\section*{Gate dependence of the apparent barrier below flat band}

\subsection*{Statement}

An atomically thin semiconductor channel lies between two identical metal contacts. It is coupled to a gate through an insulator of capacitance $C_{ox}$ per unit area, and its interface traps have a capacitance $C_{it}$ per unit area. Let $\Phi_B$ be the Schottky barrier of the contacts for the conducting carrier, expressed as an energy. Let $V_{FB}$ be the flat-band voltage, the value of the gate voltage $V_G$ at which the band edge is level from one contact to the other. The elementary charge is $e>0$, and $\beta=1/k_BT$.

The apparent barrier is the thermionic activation energy, defined from the zero-bias conductance $G$ at fixed gate voltage by
\begin{equation}
E_a=-\frac{\partial}{\partial\beta}\ln\frac{G}{T^{1/2}}
=-\frac{\partial}{\partial\beta}\ln\frac{I_0}{T^{3/2}},
\qquad I_0=\frac{G}{\beta e}.
\label{eq:def}
\end{equation}
Under premises P1--P6 below, an n-type channel obeys
\begin{equation}
E_a=\Phi_B+\frac{e\,(V_{FB}-V_G)}{1+C_{it}/C_{ox}},
\qquad V_G\le V_{FB}.
\label{eq:n}
\end{equation}
On the hole branch the signs of the voltages are reversed, and $\Phi_B$ and $V_{FB}$ are those for holes:
\begin{equation}
E_a=\Phi_B+\frac{e\,(V_G-V_{FB})}{1+C_{it}/C_{ox}},
\qquad V_G\ge V_{FB}.
\label{eq:p}
\end{equation}
For either carrier, ``below flat band'' means the side on which the gate depletes the channel, and ``beyond flat band'' means the opposite side. Beyond flat band, $E_a$ lies strictly above the continuation of the straight line and strictly below $\Phi_B$. The line therefore ends at $V_G=V_{FB}$, and its height at that end is the contact barrier $\Phi_B$.

\subsection*{Conventions and premises}

The channel occupies $0<x<L$ and has width $W$ and thickness $t$. Set $\sigma=+1$ for electrons and $\sigma=-1$ for holes. Carrier energies are measured from the Fermi level $E_F$, upward for electrons and downward for holes. The band edge seen by the carrier is then $U=E_c-E_F$ for electrons and $U=E_F-E_v$ for holes, where $E_c$ and $E_v$ are the conduction and valence band edges. With this choice a state of carrier energy $E$ is occupied by its carrier with probability $f(E)=1/(1+\exp\beta E)$ in both cases.

Let $\psi(x)$ be the electrostatic potential of the sheet, counted from its value at flat band. A potential $\psi$ shifts every electron level by $-e\psi$, which lowers $E_c-E_F$ and raises $E_F-E_v$. Hence
\begin{equation}
U(x)=\Phi_B-\sigma e\,\psi(x).
\label{eq:U}
\end{equation}

\begin{description}
\item[P1. Band.] One kind of carrier conducts, in an isotropic parabolic two-dimensional band of mass $m$ and degeneracy $g$ (spin and valley together). The channel is uniform across its width, and the transverse wave number $k_y$ is continuous. The carriers are nondegenerate, $\beta U\gg1$ at every $x$, and $f(E)$ is replaced by $\exp(-\beta E)$ for them.

\item[P2. Contacts.] The contacts are equilibrium reservoirs. They pin the band edge at $U(0)=U(L)=\Phi_B$, whatever the gate voltage. The drain bias is infinitesimal, so the band profile is that of equilibrium.

\item[P3. Electrostatics.] The potential is uniform through the thickness of the sheet. The displacement flux between sheet and gate at each $x$ is set by $C_{ox}$ and the local potential difference. The lateral flux is carried by the sheet, of in-plane permittivity $\epsilon_s\epsilon_0$, and no flux leaves through the face opposite the gate.

\item[P4. Charges.] The traps have a constant density $D_{it}$ per unit area and energy, over an energy range taken as unbounded in the integral of their change of occupation. They are in equilibrium with $E_F$. The charge of the free carriers is left out of Gauss's law; the condition for this is given in Step 2.

\item[P5. Transport.] The channel is long: the limit $L/\lambda\to\infty$ is taken, with $\lambda$ the screening length of Step 2. Carriers conserve their energy and $k_y$, and their transmission is semiclassical. A carrier of longitudinal energy $\varepsilon$ (total energy less $\hbar^2k_y^2/2m$) passes freely where $\varepsilon>U(x)$. It crosses a forbidden interval at a contact with the WKB probability $\exp(-S)$, where $S=(2/\hbar)\int\sqrt{2m(U-\varepsilon)}\,dx$ over that interval. It does not tunnel through the length of the channel. Successive barriers combine through probabilities, without interference.

\item[P6. Temperature.] The quantities $\Phi_B$, $V_{FB}$, $C_{ox}$, $D_{it}$, $m$, $\epsilon_s$ and the dimensions do not depend on temperature.
\end{description}

\subsection*{Proof}

\subsubsection*{Step 1. The trap charge}

A trap level that lies at the electron energy $E$ above $E_F$ at flat band moves to $E-e\psi$. The number of trapped electrons per unit area changes by
\begin{equation}
\Delta N=D_{it}\int_{-\infty}^{\infty}\bigl[f(E-e\psi)-f(E)\bigr]\,dE .
\end{equation}
This vanishes at $\psi=0$. Its derivative with respect to $\psi$ is $-eD_{it}\int f'\,dE=eD_{it}$, because $f$ falls from 1 to 0. Thus $\Delta N=eD_{it}\psi$, and the trapped charge changes by
\begin{equation}
\Delta Q_{it}=-C_{it}\,\psi,\qquad C_{it}=e^2D_{it}.
\label{eq:trap}
\end{equation}
The temperature has dropped out. The sign $\sigma$ does not appear, so the same relation serves for both branches.

\subsubsection*{Step 2. The band profile}

Apply Gauss's law to a strip of the sheet between $x$ and $x+dx$, and subtract the same law at flat band. Fixed charges and work-function differences cancel in the subtraction. Per unit area, the outward flux toward the gate is $C_{ox}[\psi-(V_G-V_{FB})]$ and the net lateral outward flux is $-\epsilon_s\epsilon_0t\,\psi''$. By P3 and P4 their sum equals $\Delta Q_{it}$, so
\begin{equation}
\epsilon_s\epsilon_0t\,\psi''=(C_{ox}+C_{it})\,\psi-C_{ox}(V_G-V_{FB}).
\label{eq:gauss}
\end{equation}

The omitted free carriers have the sheet density
\begin{equation}
n=g\int\frac{d^2k}{(2\pi)^2}\exp\Bigl[-\beta\Bigl(U+\frac{\hbar^2k^2}{2m}\Bigr)\Bigr]
=\frac{gm}{2\pi\hbar^2\beta}\exp(-\beta U).
\label{eq:dens}
\end{equation}
By \eqref{eq:U}, their charge $-\sigma en$ changes with $\psi$ at the rate $-\beta e^2n$. They would add a capacitance $\beta e^2n$ to $C_{ox}+C_{it}$, so the condition belonging to P4 is
\begin{equation}
\beta e^2n\ll C_{ox}+C_{it}.
\label{eq:cond}
\end{equation}

Define the gate efficiency $\gamma$ and the screening length $\lambda$ by
\begin{equation}
\gamma=\frac{1}{1+C_{it}/C_{ox}},\qquad
\lambda=\sqrt{\frac{\epsilon_s\epsilon_0t}{C_{ox}+C_{it}}}.
\label{eq:gl}
\end{equation}
Equation \eqref{eq:gauss} becomes $\lambda^2\psi''=\psi-\gamma(V_G-V_{FB})$. It has the constant solution $\gamma(V_G-V_{FB})$ and the homogeneous solutions $\exp(\pm x/\lambda)$. Pinning requires $\psi(0)=\psi(L)=0$, which fixes the combination:
\begin{equation}
\psi(x)=\gamma(V_G-V_{FB})\left[1-\frac{\cosh[(x-L/2)/\lambda]}{\cosh(L/2\lambda)}\right].
\end{equation}
Insertion into \eqref{eq:U} gives
\begin{equation}
U(x)=U_{ch}+(\Phi_B-U_{ch})\,\frac{\cosh[(x-L/2)/\lambda]}{\cosh(L/2\lambda)},
\label{eq:prof}
\end{equation}
where
\begin{equation}
U_{ch}=\Phi_B+\sigma e\gamma\,(V_{FB}-V_G).
\label{eq:Uch}
\end{equation}
The ratio of hyperbolic cosines equals 1 at the contacts and falls monotonically to $1/\cosh(L/2\lambda)$ at the centre. In the long channel the central value tends to zero, so $U_{ch}$ is the band edge in the interior. Near the contact at $x=0$ the profile becomes
\begin{equation}
U(x)=U_{ch}+(\Phi_B-U_{ch})\exp(-x/\lambda),
\label{eq:near}
\end{equation}
and its mirror image holds at the other contact.

Below flat band, $\sigma(V_{FB}-V_G)>0$ and $U_{ch}>\Phi_B$: the highest point of the profile is in the interior of the channel. Beyond flat band, $U_{ch}<\Phi_B$ and the highest points are at the contacts. By P6 and \eqref{eq:trap}, the profile is independent of temperature in both cases.

\subsubsection*{Step 3. The conductance}

Let $\tau(\varepsilon)$ be the probability that a carrier passes from one contact to the other. For each transverse mode, the states in an interval $dk_x$ carry the particle flux $g\,v_x\,dk_x/2\pi$. Since $d\varepsilon=\hbar v_x\,dk_x$, this flux is $g\,d\varepsilon/h$, with $h=2\pi\hbar$. There are $W\,dk_y/2\pi$ transverse modes in $dk_y$. The magnitude of the current sent in equilibrium from one contact to the other is therefore
\begin{equation}
I_0=\frac{egW}{2\pi h}\int_{-\infty}^{\infty}\exp\Bigl(-\frac{\beta\hbar^2k_y^2}{2m}\Bigr)dk_y
\int\tau(\varepsilon)\exp(-\beta\varepsilon)\,d\varepsilon .
\end{equation}
The Gaussian integral equals $\sqrt{2\pi m/\beta}/\hbar$. Collecting the powers of $T$ gives
\begin{equation}
I_0=WA\,T^{3/2}Z(\beta),\qquad
A=\frac{eg\sqrt{2\pi m}\,k_B^{3/2}}{h^2},
\label{eq:I0}
\end{equation}
where $A$ is the two-dimensional Richardson constant and
\begin{equation}
Z(\beta)=\beta\int\tau(\varepsilon)\exp(-\beta\varepsilon)\,d\varepsilon .
\label{eq:Z}
\end{equation}

A bias of magnitude $V$ lowers the chemical potential of the carriers in the drain by $eV$ and multiplies the returning current by $\exp(-\beta eV)$. The net current is $I_0[1-\exp(-\beta eV)]$. The bracket is already of first order in $V$, so a change of $\tau$ with bias does not enter at that order. Hence $G=\beta eI_0$, which identifies this $I_0$ with the one in \eqref{eq:def} and shows that $G$ is proportional to $T^{1/2}Z$. The definition \eqref{eq:def} reduces to
\begin{equation}
E_a=-\frac{\partial\ln Z}{\partial\beta}.
\label{eq:EZ}
\end{equation}
The derivative is taken at fixed $\tau(\varepsilon)$, because the profile does not depend on temperature.

\subsubsection*{Step 4. The straight line}

At and below flat band the maximum of the profile is $U_{ch}$. A carrier with $\varepsilon>U_{ch}$ meets no forbidden interval, so $\tau=1$. A carrier with $\varepsilon<U_{ch}$ would have to tunnel through the length of the channel, so $\tau=0$ by P5. Then \eqref{eq:Z} gives $Z=\exp(-\beta U_{ch})$, and
\begin{equation}
G=\beta e\,WA\,T^{3/2}\exp(-\beta U_{ch}),\qquad E_a=U_{ch}.
\label{eq:G}
\end{equation}
With $U_{ch}$ from \eqref{eq:Uch}, the choice $\sigma=+1$ gives \eqref{eq:n} and the choice $\sigma=-1$ gives \eqref{eq:p}. On this line the activation energy is the height of the band edge in the interior of the channel. It coincides with the contact barrier at $V_G=V_{FB}$.

\subsubsection*{Step 5. The line does not continue beyond flat band}

Beyond flat band, define the height of the contact barriers above the interior band edge,
\begin{equation}
\delta=\Phi_B-U_{ch}=\sigma e\gamma\,(V_G-V_{FB})>0,
\end{equation}
and write $\varepsilon=U_{ch}+u\delta$. As before, $\tau=0$ for $u<0$, and $\tau=1$ for $u>1$. For $0<u<1$ the carrier meets one forbidden interval at each contact. By \eqref{eq:near}, the first extends from $x=0$ to $x=-\lambda\ln u$. The substitution $y=\exp(-x/\lambda)$ gives
\begin{equation}
S=\frac{2\lambda\sqrt{2m\delta}}{\hbar}\int_u^1\frac{\sqrt{y-u}}{y}\,dy .
\end{equation}
With $y=u+r^2$ the integrand becomes $2r^2/(u+r^2)$, whose antiderivative is $2[r-\sqrt u\arctan(r/\sqrt u)]$. At the upper limit $r=\sqrt{1-u}$ the arctangent equals $\arccos\sqrt u$. Therefore $S=S_0w(u)$, with
\begin{equation}
S_0=\frac{4\lambda\sqrt{2m\delta}}{\hbar},\qquad
w(u)=\sqrt{1-u}-\sqrt u\,\arccos\sqrt u .
\label{eq:S}
\end{equation}
The derivative $w'=-\arccos\sqrt u/(2\sqrt u)$ is negative, so $w$ falls strictly from 1 at $u=0$ to 0 at $u=1$.

Each barrier transmits with probability $\theta=\exp(-S)$. A carrier that has crossed the first barrier may make any number $j$ of round trips between the two before it crosses the second. Summing the probabilities gives
\begin{equation}
\tau=\theta^2\sum_{j=0}^{\infty}(1-\theta)^{2j}
=\frac{\theta}{2-\theta}
=\frac{1}{2\exp[S_0w(u)]-1}.
\label{eq:tau}
\end{equation}
Thus $\tau$ jumps from zero to a value less than 1 at $\varepsilon=U_{ch}$, and then rises strictly to reach 1 at $\varepsilon=\Phi_B$.

Its increments $d\tau$, the jump included, form a probability distribution on the interval from $U_{ch}$ to $\Phi_B$. Integrate \eqref{eq:Z} by parts. The boundary terms vanish, since $\tau=0$ at low energy and the exponential vanishes at high energy. This leaves $Z=\int\exp(-\beta\varepsilon)\,d\tau$, and \eqref{eq:EZ} becomes
\begin{equation}
E_a=\frac{\int\varepsilon\exp(-\beta\varepsilon)\,d\tau}{\int\exp(-\beta\varepsilon)\,d\tau}.
\label{eq:mean}
\end{equation}
The activation energy is a mean of $\varepsilon$ with a positive weight that is spread over the whole interval. Such a mean lies strictly between the ends of the interval:
\begin{equation}
U_{ch}<E_a<\Phi_B\qquad\text{beyond flat band}.
\label{eq:bounds}
\end{equation}
Since $U_{ch}$ is the continuation of the straight line, $E_a$ is off that line at every gate voltage beyond flat band for which the premises hold. Both bounds tend to $\Phi_B$ as $\delta\to0$, so $E_a$ is continuous at $V_{FB}$. This completes the proof of the statement.

\subsection*{The shape of the end of the line}

Let $\Delta=E_a-U_{ch}$ be the departure from the line, and put $b=\beta\delta$. Splitting \eqref{eq:Z} at $u=1$ gives
\begin{equation}
Z=z(b)\exp(-\beta U_{ch}),\qquad
z(b)=\exp(-b)+b\int_0^1\tau\exp(-bu)\,du .
\label{eq:z}
\end{equation}
By \eqref{eq:EZ}, $\Delta=-\delta\,z'(b)/z(b)$, that is,
\begin{equation}
\Delta=\frac{\delta}{z(b)}\left[\exp(-b)-\int_0^1(1-bu)\,\tau\exp(-bu)\,du\right].
\label{eq:Delta}
\end{equation}

As flat band is approached, $b$ vanishes like $\delta$ and $S_0$ like $\delta^{1/2}$. According to \eqref{eq:mean}, $\Delta/\delta$ is the mean of $u$ with the weight $\exp(-bu)\,d\tau$, and $\exp(-bu)=1+O(b)$. An integration by parts then gives
\begin{equation}
\frac{\Delta}{\delta}=[1+O(b)]\int u\,d\tau=[1+O(b)]\int_0^1(1-\tau)\,du .
\end{equation}
Expansion of \eqref{eq:tau} gives $1-\tau=2S_0w+O(S_0^2)$. The two terms of $w$ integrate to $\int_0^1w\,du=2/3-4/9=2/9$. To leading order, with the semiclassical transmission of P5,
\begin{equation}
\Delta\simeq\frac49\,S_0\,\delta=\frac{16}{9}\,\frac{\lambda\sqrt{2m}}{\hbar}\,\delta^{3/2}
\qquad(S_0\ll1,\ b\ll1).
\label{eq:onset}
\end{equation}
Because $\Delta/\delta\to0$, the curve $E_a(V_G)$ leaves the line tangentially. The end of the line is marked by the onset of curvature, with no jump in slope.

\subsection*{Reading the barrier}

Below flat band the slope of the line is $dE_a/dV_G=-\sigma e\gamma$. It gives the trap capacitance as $C_{it}=C_{ox}(1/\gamma-1)$. By \eqref{eq:G}, the same factor sets the subthreshold swing, the change of gate voltage per decade of conductance:
\begin{equation}
\left|\frac{dV_G}{d\log_{10}G}\right|=\frac{k_BT\ln10}{e}\left(1+\frac{C_{it}}{C_{ox}}\right).
\label{eq:swing}
\end{equation}

The intercept of the line at $V_G=0$ is $\Phi_B+\sigma e\gamma V_{FB}$. All pairs $(\Phi_B,V_{FB})$ with the same value of this combination give the same line, so slope and intercept do not determine the barrier. The end point supplies the missing information: its abscissa is $V_{FB}$ and its ordinate is $\Phi_B$.

A misplaced end point gives an error of known sign. An activation energy taken below flat band exceeds $\Phi_B$ by $e\gamma|V_G-V_{FB}|$. One taken beyond flat band falls short of $\Phi_B$ by $\delta-\Delta$, which is positive by \eqref{eq:bounds}.

\subsection*{Numerical illustration: the hole branch of a WSe$_2$ monolayer}

Bulk 2H-WSe$_2$ has the lattice constant $c=12.96$~\AA{} (compiled value at room temperature, arXiv:1605.07067). The 2H cell holds two layers, and the thickness of the monolayer is assumed to be $t=c/2=0.648$~nm.

All other parameters are assumed, so the results are those of the model. The assumed hole band has the mass $m=0.5\,m_e$, with $m_e$ the free-electron mass, and the degeneracy $g=2$. The assumed channel has $\epsilon_s=15$, $W=1$~$\mu$m and $L=50$~nm. The assumed gate insulator has the relative permittivity $\epsilon_{ox}=4$ and the thickness $t_{ox}=2$~nm, with an assumed trap density $D_{it}=0.05$~nm$^{-2}$\,eV$^{-1}$. The assumed hole barrier is $\Phi_B=300$~meV and the assumed flat-band voltage is $V_{FB}=-0.50$~V. The temperature is $T=300$~K.

The capacitances are $C_{ox}=\epsilon_{ox}\epsilon_0/t_{ox}=1.77$~$\mu$F/cm$^2$ and $C_{it}=0.801$~$\mu$F/cm$^2$. Equation \eqref{eq:gl} gives $\gamma=0.689$ and $\lambda=1.83$~nm, so that $L/\lambda=27.3$. The prefactor in \eqref{eq:I0} is $WAT^{3/2}=0.329$~mA, and the swing \eqref{eq:swing} is $86.5$~mV per decade.

In the table $\sigma=-1$. The first four rows follow from \eqref{eq:p} and \eqref{eq:G}. The last three lie beyond flat band and follow from \eqref{eq:I0}, \eqref{eq:z} and \eqref{eq:Delta}.

\begin{center}
\begin{tabular}{ccccl}
\hline
$V_G$ (V) & $U_{ch}$ (meV) & $E_a$ (meV) & $G$ (nS) & Regime\\
\hline
$-0.20$ & $506.6$ & $506.6$ & $0.0394$ & below flat band\\
$-0.30$ & $437.7$ & $437.7$ & $0.565$ & below flat band\\
$-0.40$ & $368.9$ & $368.9$ & $8.10$ & below flat band\\
$-0.50$ & $300.0$ & $300.0$ & $116$ & flat band\\
$-0.52$ & $286.2$ & $292.7$ & $152$ & beyond flat band\\
$-0.55$ & $265.6$ & $283.6$ & $207$ & beyond flat band\\
$-0.60$ & $231.1$ & $267.4$ & $334$ & beyond flat band\\
\hline
\end{tabular}
\end{center}

The hole density is largest in the interior of the channel in the last row. There $\beta U_{ch}=8.94$, and the capacitance $\beta e^2n$ from \eqref{eq:dens} is $0.17$\,\% of $C_{ox}+C_{it}$. The nondegeneracy of P1 and the condition \eqref{eq:cond} are thus met in every row.

The apparent barrier bends away from the straight line where it passes through $\Phi_B=300$~meV, at $V_{FB}=-0.50$~V. The figure shows $E_a$ and $U_{ch}$ against the gate voltage for the hole branch of the model, at $T=300$~K with $\gamma=0.689$ and $\lambda=1.83$~nm. Below flat band, on the right, the two coincide; beyond it, on the left, holes tunnel through the contact barriers and $E_a$ stays between $U_{ch}$ and $\Phi_B$, as \eqref{eq:bounds} requires.

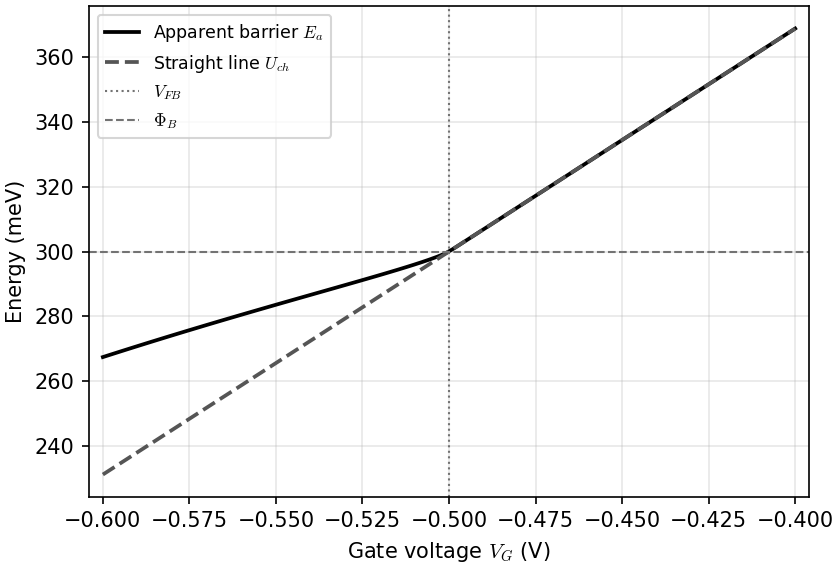

As the gate voltage is made more negative, the apparent barrier falls along the line by $689$~meV per volt. Taken at $V_G=-0.30$~V, it would overstate the contact barrier by $138$~meV. At $V_G=-0.52$~V the curve already lies $6.5$~meV above the continued line, and taking this point for the end would understate the barrier by $7.3$~meV. The line ends at $V_G=-0.50$~V, where $E_a$ equals the hole barrier of the model, $300$~meV.